\section*{Third harmonic from a cubic charge--voltage correction}

\subsection*{Statement}

A symmetric argon discharge is driven with a sinusoidal current at 13.56 MHz. Let $q_1$ and $q_2$ be the positive charges in its two sheaths, and let each sheath voltage, plasma minus electrode, obey
\begin{equation}
V_s(q)=a q^2+b q^3,\qquad a>0,\qquad q_{1,2}=Q_0(1\pm\sin\omega t).
\label{eq:law}
\end{equation}
With no voltage across the bulk, the discharge voltage $V=V_s(q_1)-V_s(q_2)$ is
\begin{equation}
V=V_1\sin\omega t+V_3\sin 3\omega t,\quad
V_1=4aQ_0^2+\tfrac{15}{2}bQ_0^3,\quad V_3=-\tfrac12 bQ_0^3 .
\label{eq:harm}
\end{equation}
Even harmonics cancel. With $\beta=bQ_0/a$, the ratio of amplitudes is
\begin{equation}
H=\frac{|V_3|}{|V_1|}=\frac{|\beta|}{8+15\beta}\qquad (\beta>-\tfrac16).
\label{eq:ratio}
\end{equation}
An ion density depleted towards the electrode gives $b<0$ and $H<1/33$. For $b>0$ the density is highest at the electrode, and $H<1/15$.

\subsection*{Question of response}

Start from a depleted sheath. How do the size of $H$ and the sign of $V_3$ respond to each of these changes?
\begin{enumerate}
\item[(a)] The current amplitude is multiplied by 1.2.
\item[(b)] The frequency is doubled at fixed current amplitude.
\item[(c)] The ion density is multiplied by 1.5 at every position, at fixed current amplitude and frequency.
\item[(d)] The frequency is doubled at fixed charge amplitude $Q_0$.
\item[(e)] The sign of $b$ is reversed at fixed $a$ and $Q_0$.
\end{enumerate}
In (a), (b) and (d) the coefficients $a$ and $b$ are held.

\textbf{Answer.} $H$ rises in (a), falls in (b), (c) and (e), and stays the same in (d). The sign of $V_3$ changes in (e) alone.

\subsection*{Proof}

\textbf{Harmonics.} Put $\sigma=\sin\omega t$. Then
\begin{equation}
V=4aQ_0^2\sigma+bQ_0^3\,(6\sigma+2\sigma^3),\qquad
\sigma^3=\tfrac14(3\sin\omega t-\sin3\omega t),
\end{equation}
which gives (\ref{eq:harm}). Division by $aQ_0^2/2$ gives (\ref{eq:ratio}).

\textbf{Sign of $b$.} Let the singly charged ions have a density $n(x)$ that is constant in time, with $x$ the distance from an electrode of area $A$. Electrons are absent for $x<s$, and the field vanishes at the electron edge $s$. Gauss's law gives
\begin{equation}
q=eA\int_0^s n\,dx,\qquad V_s=\frac{e}{\varepsilon_0}\int_0^s x\,n\,dx .
\label{eq:gauss}
\end{equation}
Hence $dV_s/dq=s/(\varepsilon_0A)$. A second derivative, with $dq=eA\,n(s)\,ds$, yields
\begin{equation}
2a+6bq=\frac{1}{e\varepsilon_0A^2n(s)},\qquad
n(s)=\frac{n_0}{1+3bq/a},\qquad n_0=\frac{1}{2e\varepsilon_0A^2a}.
\label{eq:density}
\end{equation}
Here $n_0$ is the density at the electrode. Since $s$ grows with $q$, a density that rises away from the electrode requires $b<0$.

\textbf{Bounds.} At the largest charge, $q=2Q_0$, the edge density is $n_m$, and (\ref{eq:density}) gives $n_0/n_m=1+6\beta$. A finite positive $n_m$ therefore requires $\beta>-1/6$. For $b<0$ put $g=-\beta$. Then $H=g/(8-15g)$ has the derivative $8/(8-15g)^2>0$, so $H$ stays below its value $1/33$ at $g=1/6$. For $b>0$, $H=1/(15+8/\beta)<1/15$.

\subsection*{Prediction by reasoning}

Particle currents to the electrodes are set to zero, so the current amplitude is $I=\omega Q_0$. If a change multiplies $g$ by $k$, with $kg<1/6$, then $H$ is multiplied by
\begin{equation}
k\,\frac{8-15g}{8-15kg}.
\label{eq:k}
\end{equation}
This exceeds $k$ for $k>1$ and lies below $k$ for $k<1$: the fundamental's own cubic term amplifies the response.
\begin{enumerate}
\item[(a)] $Q_0$ and $g$ grow by the factor 1.2, so $H$ grows by more than that factor.
\item[(b)] $Q_0=I/\omega$ halves, so $H$ falls to less than half.
\item[(c)] Let the density factor be $\lambda$. By (\ref{eq:gauss}), charge and voltage at a given $s$ both grow by $\lambda$. Thus $a\to a/\lambda$, $b\to b/\lambda^2$ and $g\to g/\lambda$, and $H$ falls by more than the factor $\lambda$.
\item[(d)] Frequency does not enter (\ref{eq:ratio}) at fixed $Q_0$, so $H$ is unchanged.
\item[(e)] $V_3$ changes sign. Its magnitude stays, while $V_1$ grows, so $H$ falls.
\end{enumerate}

\subsection*{Calculation}

The model discharge has assumed values $I=$ 0.5 A, $A=$ 100 cm$^2$, $n_0=$ 10⁹ cm$^{-3}$ and $n_0/n_m=$ 0.4. They give $Q_0=$ 5.87 nC and $\beta=$ $-0.100$. Equations (\ref{eq:harm}) and (\ref{eq:ratio}) then yield the following values.

\begin{center}
\begin{tabular}{lrrrr}
Case & $V_1$ (V) & $V_3$ (V) & $H$ (\%) & Change of $H$ (\%)\\ \hline
Start & 395 & 6.07 & 1.54 & \\
(a) & 542 & 10.5 & 1.94 & $25.8$\\
(b) & 110 & 0.759 & 0.690 & $-55.2$\\
(c) & 283 & 2.70 & 0.952 & $-38.1$\\
(d) & 395 & 6.07 & 1.54 & 0\\
(e) & 577 & $-6.07$ & 1.05 & $-31.6$
\end{tabular}
\end{center}

The signs and the inequalities agree with the predictions in all five cases.

From the starting point, (a) climbs the steep branch of depleted sheaths, (b) and (c) descend it towards zero, and (e) crosses to the lower branch at positive $\beta$. The curve is the ratio (\ref{eq:ratio}), which depends on $\beta$ alone, and the markers are the tabulated cases of the model discharge, with (d) at the starting point.

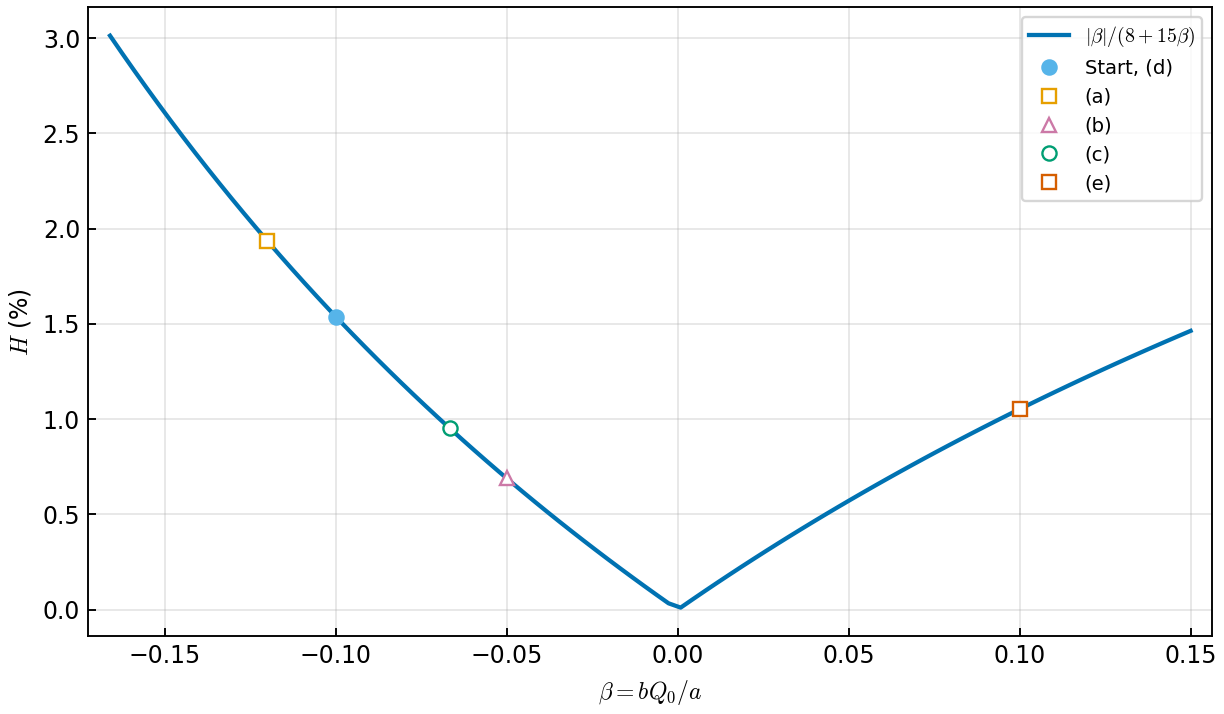

